\section{Time-constant spectrum of a power LED on a metal-core board}

\subsection{Definitions and result}

A step of heat $P$ starts at $t=0$ in the junction of an LED mounted on a metal-core board. $P$ is the electrical power minus the emitted optical power. $T(\mathbf r,t)$ is the temperature rise above a constant ambient, zero before the step. The heat is spread with a fixed profile $p(\mathbf r)\ge 0$, $\int p\,dV=1$, and the junction temperature is the mean with the same weight,
\begin{equation}
T_J(t)=\int p\,T\,dV ,\qquad a(t)=\frac{T_J(t)}{P}.
\label{eq:def}
\end{equation}
Heating and reading with one weight makes $a(t)$ a \emph{driving-point} response. With heat capacity per volume $c(\mathbf r)>0$, conductivity $\kappa(\mathbf r)>0$ and surface transfer coefficient $h\ge 0$, all independent of $T$ and $t$,
\begin{equation}
c\,\partial_t T=\nabla\!\cdot(\kappa\nabla T)+P\,p ,\qquad
-\kappa\,\partial_n T=h\,T \ \text{on the surface},
\label{eq:heat}
\end{equation}
where $\partial_n$ is the outward normal derivative. Temperature and normal heat flux are continuous between layers. The thermal impedance is the Laplace transform of the impulse response,
\begin{equation}
Z(s)=\int_0^\infty \frac{da}{dt}\,e^{-st}\,dt ,
\label{eq:Z}
\end{equation}
continued analytically from $s>0$. Times are counted in units of 1 s inside logarithms and exponentials, with $z=\ln t$ and $\zeta=\ln\tau$.

The result has three parts. There is a spectrum $R(\zeta)\ge 0$ with
\begin{equation}
a(t)=\int_{-\infty}^{\infty}R(\zeta)\left[1-\exp\!\left(-t\,e^{-\zeta}\right)\right]d\zeta ,
\label{eq:a}
\end{equation}
its logarithmic time derivative is a convolution,
\begin{equation}
\frac{da}{dz}=\int_{-\infty}^{\infty}R(\zeta)\,w(z-\zeta)\,d\zeta ,\qquad w(v)=\exp(v-e^{v}),
\label{eq:conv}
\end{equation}
and the spectrum follows from the impedance at the upper edge of the negative real axis,
\begin{equation}
R(\zeta)=-\frac1\pi\lim_{\varepsilon\to0^+}\operatorname{Im}Z\!\left(e^{-\zeta}e^{i(\pi-\varepsilon)}\right).
\label{eq:im}
\end{equation}
The imaginary part is never positive there, so the right side is $|\operatorname{Im}Z|/\pi$. $R$ may contain lines $R_k\,\delta(\zeta-\zeta_k)$. The limit is then taken after multiplying by a continuous function $f(\zeta)$ that vanishes outside a bounded interval, and integrating.

\subsection{Route 1: thermal modes in the time domain}

\textbf{Premises.} The body is bounded and connected, with a smooth surface. $c$ and $\kappa$ lie between positive constants, $h$ is bounded and is positive on part of the surface, and $\int p^2/c\,dV$ is finite.

\textbf{Modes.} Consider
\begin{equation}
-\nabla\!\cdot(\kappa\nabla\varphi_k)=\lambda_k\,c\,\varphi_k ,\qquad \int c\,\varphi_j\varphi_k\,dV=\delta_{jk},
\label{eq:modes}
\end{equation}
with the surface condition of \eqref{eq:heat}. By the spectral theorem for this symmetric problem, the real functions $\varphi_k$ form a complete set and the $\lambda_k$ are discrete. Multiplying by $\varphi_k$ and integrating by parts gives
\begin{equation}
\lambda_k=\int\kappa|\nabla\varphi_k|^2dV+\oint h\,\varphi_k^2\,dS>0 .
\end{equation}
The value zero would need a constant $\varphi_k$ that vanishes on the cooled surface, hence $\varphi_k=0$.

\textbf{Step response.} Insert $T=\sum_k q_k(t)\varphi_k$ into \eqref{eq:heat}, multiply by $\varphi_k$ and integrate. With $p_k=\int p\,\varphi_k\,dV$,
\begin{equation}
\dot q_k=-\lambda_kq_k+P\,p_k ,\qquad q_k=\frac{P\,p_k}{\lambda_k}\left(1-e^{-\lambda_kt}\right).
\end{equation}
The source weight enters a second time through $T_J=\sum_kp_kq_k$, so
\begin{equation}
a(t)=\sum_kR_k\left(1-e^{-t/\tau_k}\right),\qquad \tau_k=\frac1{\lambda_k},\qquad R_k=p_k^2\,\tau_k\ge0 .
\label{eq:foster}
\end{equation}
Parseval's relation gives $\sum_kp_k^2=\int p^2/c\,dV$. Since the $\tau_k$ have a largest member, $\sum_kR_k$ is finite. Setting $R(\zeta)=\sum_kR_k\,\delta(\zeta-\ln\tau_k)$ turns \eqref{eq:foster} into \eqref{eq:a}.

\textbf{Convolution.} Since $d/dz=t\,d/dt$,
\begin{equation}
\frac{d}{dz}\left(1-e^{-t/\tau_k}\right)=\frac{t}{\tau_k}\,e^{-t/\tau_k}=w(z-\ln\tau_k).
\end{equation}
From $w'(v)=(1-e^v)w(v)$ the maximum of $w$ is $1/e$ at $v=0$. The differentiated series therefore converges uniformly, and its sum is \eqref{eq:conv}.

\textbf{Impedance.} The transform of the derivative of \eqref{eq:foster} is $Z(s)=\sum_kR_k/(1+s\tau_k)$. On the ray in \eqref{eq:im}, $s\tau_k=-e^{u-i\varepsilon}$ with $u=\ln\tau_k-\zeta$. Because $|1-e^{u-i\varepsilon}|^2=2e^u(\cosh u-\cos\varepsilon)$,
\begin{equation}
-\frac1\pi\operatorname{Im}\frac1{1-e^{u-i\varepsilon}}
=\frac{\sin\varepsilon}{2\pi(\cosh u-\cos\varepsilon)}\equiv K_\varepsilon(u).
\label{eq:K}
\end{equation}
An antiderivative of $1/(1-e^{u-i\varepsilon})$ is $u-\ln(1-e^{u-i\varepsilon})$. The phase of $1-e^{u-i\varepsilon}$ runs from $0$ to $\pi-\varepsilon$ as $u$ runs over the real axis, so
\begin{equation}
\int_{-\infty}^{\infty}K_\varepsilon(u)\,du=1-\frac{\varepsilon}{\pi}.
\label{eq:area}
\end{equation}
$K_\varepsilon$ is positive, and its area outside any fixed interval around $u=0$ tends to zero with $\sin\varepsilon$. Hence $\int K_\varepsilon(\ln\tau_k-\zeta)f(\zeta)\,d\zeta\to f(\ln\tau_k)$. These integrals are bounded by $\max|f|$ and $\sum_kR_k$ is finite, so the limit may be taken term by term. This is \eqref{eq:im}.

\subsection{Route 2: the impedance as an analytic function}

This route uses no modes. It obtains the spectrum first, then the convolution, and the step response last.

\textbf{Premises.} $Z$ is analytic in the plane cut along the negative real axis. On the cut it has at most finitely many simple poles $s=-1/\tau_k$ with residues $r_k$. The remainder
\begin{equation}
Z_c(s)=Z(s)-\sum_k\frac{r_k}{s+1/\tau_k}
\end{equation}
has continuous boundary values on both edges of the cut away from $s=0$. $Z_c\to0$ for $|s|\to\infty$ and $sZ_c\to0$ for $s\to0$, uniformly in the direction.

\textbf{Sign from the heat balance.} Let $\theta(\mathbf r,s)$ be the transformed temperature for a unit heat impulse, so that $sc\,\theta-\nabla\!\cdot(\kappa\nabla\theta)=p$ and $Z=\int p\,\theta\,dV$. Multiply by $\theta^*$ and integrate, with the integrals below finite:
\begin{equation}
Z^*=s\int c|\theta|^2dV+\int\kappa|\nabla\theta|^2dV+\oint h|\theta|^2dS .
\end{equation}
Taking imaginary parts,
\begin{equation}
\operatorname{Im}Z=-\operatorname{Im}(s)\int c|\theta|^2dV .
\label{eq:sign}
\end{equation}
So $\operatorname{Im}Z\le0$ in the upper half-plane. Near a pole put $s+1/\tau_k=\rho e^{i\phi}$. Then $\operatorname{Im}(r_ke^{-i\phi})\le0$ for all $0<\phi<\pi$, which forces $r_k>0$. On the cut the pole terms are real away from the poles. By continuity $\operatorname{Im}Z_c\le0$ on the whole upper edge.

\textbf{Cauchy integral.} Apply Cauchy's formula to $Z_c$ on a large circle joined to a small circle about $s=0$ by the two edges of the cut. Both circles drop out by the premises. The edges carry complex conjugate values, because $Z(s^*)=Z(s)^*$. With $s'=-x$ on the edges,
\begin{equation}
Z_c(s)=-\frac1\pi\int_0^\infty\frac{\operatorname{Im}Z_c(-x+i0)}{x+s}\,dx .
\label{eq:cauchy}
\end{equation}
Substituting $x=e^{-\zeta}$ turns $dx/(x+s)$ into $d\zeta/(1+s\,e^{\zeta})$, with $\zeta$ running from $-\infty$ to $\infty$. Each pole term equals $r_k\tau_k/(1+s\tau_k)$. Together,
\begin{equation}
Z(s)=\int_{-\infty}^{\infty}\frac{R(\zeta)}{1+s\,e^{\zeta}}\,d\zeta ,
\label{eq:stieltjes}
\end{equation}
\begin{equation}
R(\zeta)=-\frac1\pi\operatorname{Im}Z_c(-e^{-\zeta}+i0)+\sum_kr_k\tau_k\,\delta(\zeta-\ln\tau_k)\ge0 .
\label{eq:R2}
\end{equation}
The Sokhotski--Plemelj formula gives $-\operatorname{Im}[r_k/(1/\tau_k-x+i0)]/\pi=r_k\,\delta(x-1/\tau_k)$. Since $|dx/d\zeta|=1/\tau_k$ at the pole, this equals $r_k\tau_k\,\delta(\zeta-\ln\tau_k)$. Both parts of \eqref{eq:R2} are thus the edge value of the full $Z$, which is \eqref{eq:im}.

\textbf{Return to time.} For $s>0$ write
\begin{equation}
\frac1{1+s\,e^{\zeta}}=\frac{e^{-\zeta}}{s+e^{-\zeta}}=\int_0^\infty e^{-st}\,e^{-\zeta}\exp\!\left(-t\,e^{-\zeta}\right)dt .
\end{equation}
All factors in \eqref{eq:stieltjes} are then non-negative, so the integrals may be exchanged by Tonelli's theorem. Comparison with \eqref{eq:Z} and uniqueness of the Laplace transform give
\begin{equation}
\frac{da}{dt}=\int_{-\infty}^{\infty}R(\zeta)\,e^{-\zeta}\exp\!\left(-t\,e^{-\zeta}\right)d\zeta .
\end{equation}
Multiplication by $t=e^z$ yields \eqref{eq:conv}. Integration over time from $a(0)=0$ yields \eqref{eq:a}.

\subsection{Model A: three thermal nodes}

Replace the LED and its board by three nodes: die, package base and metal-core board. The assumed heat capacities are $C_1=$ 0.001 J/K, $C_2=$ 0.5 J/K and $C_3=$ 10 J/K. The assumed resistances are $r_1=$ 3 K/W from die to base, $r_2=$ 5 K/W from base to board and $r_3=$ 12 K/W from board to ambient. Heat enters node 1 and the temperature is read there.

Route 1 carries over with sums in place of integrals. Let $C$ be the diagonal capacity matrix and $G$ the conductance matrix. The $\lambda_k$ are the eigenvalues of $A=C^{-1/2}GC^{-1/2}$. The squared first component of a normalised eigenvector is a diagonal element of its projector, so
\begin{equation}
R_k=\frac{1}{C_1\lambda_k}\left[\prod_{j\ne k}\frac{A-\lambda_j}{\lambda_k-\lambda_j}\right]_{11}.
\end{equation}

\begin{center}
\begin{tabular}{lll}
Term & $\tau_k$ & $R_k$ \\
\hline
1 & 126 s & 12.5 K/W \\
2 & 2.38 s & 4.53 K/W \\
3 & 2.99 ms & 2.99 K/W \\
\end{tabular}
\end{center}

In the steady state all heat crosses the three resistors in series, so $\sum_kR_k=r_1+r_2+r_3=$ 20 K/W. The single terms do not map onto single resistors: $R_1$ is larger than $r_3$.

At an electrical power of 3 W, of which an assumed fraction 0.4 leaves as light, the final junction rise is 36 K. Dividing the rise by electrical power instead of heat would multiply the whole spectrum by 0.600.

Each line appears in $da/dz$ as a copy of $w$. Solving $w(v)=w(0)/2$ gives a full width at half maximum of 2.45 in $\ln t$. Evaluating $-\operatorname{Im}Z/\pi$ on a ray with finite $\varepsilon$ turns a line into $K_\varepsilon$, whose full width is $2\operatorname{arcosh}(2-\cos\varepsilon)$. For $\varepsilon=$ 0.1 this is 0.200, and by \eqref{eq:area} the line keeps a fraction 0.968 of its area.

Three broad peaks stand in $da/dz$, each with its maximum close to one of the time constants $\tau_k$, and between $\tau_2$ and $\tau_1$ the curve stays well above zero because the two copies of $w$ overlap. Plotted is the sum of the three copies against time, with the node capacities and resistances fixed at the values assumed above; vertical lines mark the $\tau_k$.

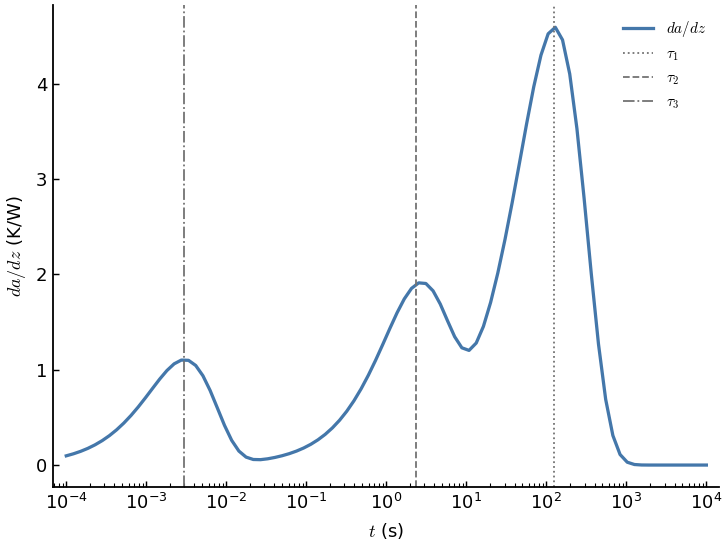

\subsection{Model B: a thick metal core}

Now let the core fill a half-space with constant $c$ and $\kappa$. Heat enters uniformly over a face of area $S$, the flow is one-dimensional, and the same face loses heat to ambient through a conductance $g$. The decaying solution $\theta\propto\exp(-x\sqrt{sc/\kappa})$, with $x$ the depth, carries the heat flow $S\sqrt{\kappa c s}\,\theta(0)$ into the core. The balance at the face gives
\begin{equation}
Z(s)=\frac{R_0}{1+\sqrt{s\tau_0}},\qquad R_0=\frac1g,\qquad \tau_0=\frac{S^2\kappa c}{g^2}.
\end{equation}
The root has a positive real part off the cut, so there are no poles. On the upper edge $\sqrt{s\tau_0}=i\,e^{-(\zeta-\zeta_0)/2}$ with $\zeta_0=\ln\tau_0$, and \eqref{eq:im} gives a continuous spectrum,
\begin{equation}
R(\zeta)=\frac{R_0}{2\pi\cosh[(\zeta-\zeta_0)/2]} .
\end{equation}
Inverting $Z(s)/s$ gives the step response
\begin{equation}
a(t)=R_0\left[1-e^{t/\tau_0}\operatorname{erfc}\sqrt{t/\tau_0}\right].
\end{equation}
Inserting the spectrum in \eqref{eq:a} gives the same function. At $t=\tau_0$ the junction has reached a fraction 0.572 of its final rise.

\subsection{What each route assumes}

\textbf{Both routes} assume temperature-independent $c$, $\kappa$ and $h$, heat flow by \eqref{eq:heat}, and one weight $p$ for heating and reading.

The last premise carries the sign of $R$. If the temperature is read with another weight $m(\mathbf r)$, the coefficients in Route 1 become $p_km_k\tau_k$, with $m_k=\int m\,\varphi_k\,dV$. For square-integrable $m$, Parseval's relation gives $\sum_kp_km_k=\int p\,m/c\,dV$. This is zero when source and sensor do not overlap. Unless every product vanishes, some coefficients are then negative.

\textbf{Route 1} assumes a bounded body and finite $\int p^2/c\,dV$. It allows infinitely many time constants. Its series gives $sZ(s)\to\int p^2/c\,dV$ for $s\to+\infty$. In Model B $sZ(s)$ grows without bound, so that model lies outside these premises.

\textbf{Route 2} assumes analyticity off the cut, regular edge values, the stated limits of $Z_c$ and finitely many poles. It covers Model A, which has three poles, and Model B, which has a cut without poles. A bounded body with infinitely many nonzero $R_k$ lies outside its premises and is covered by Route 1.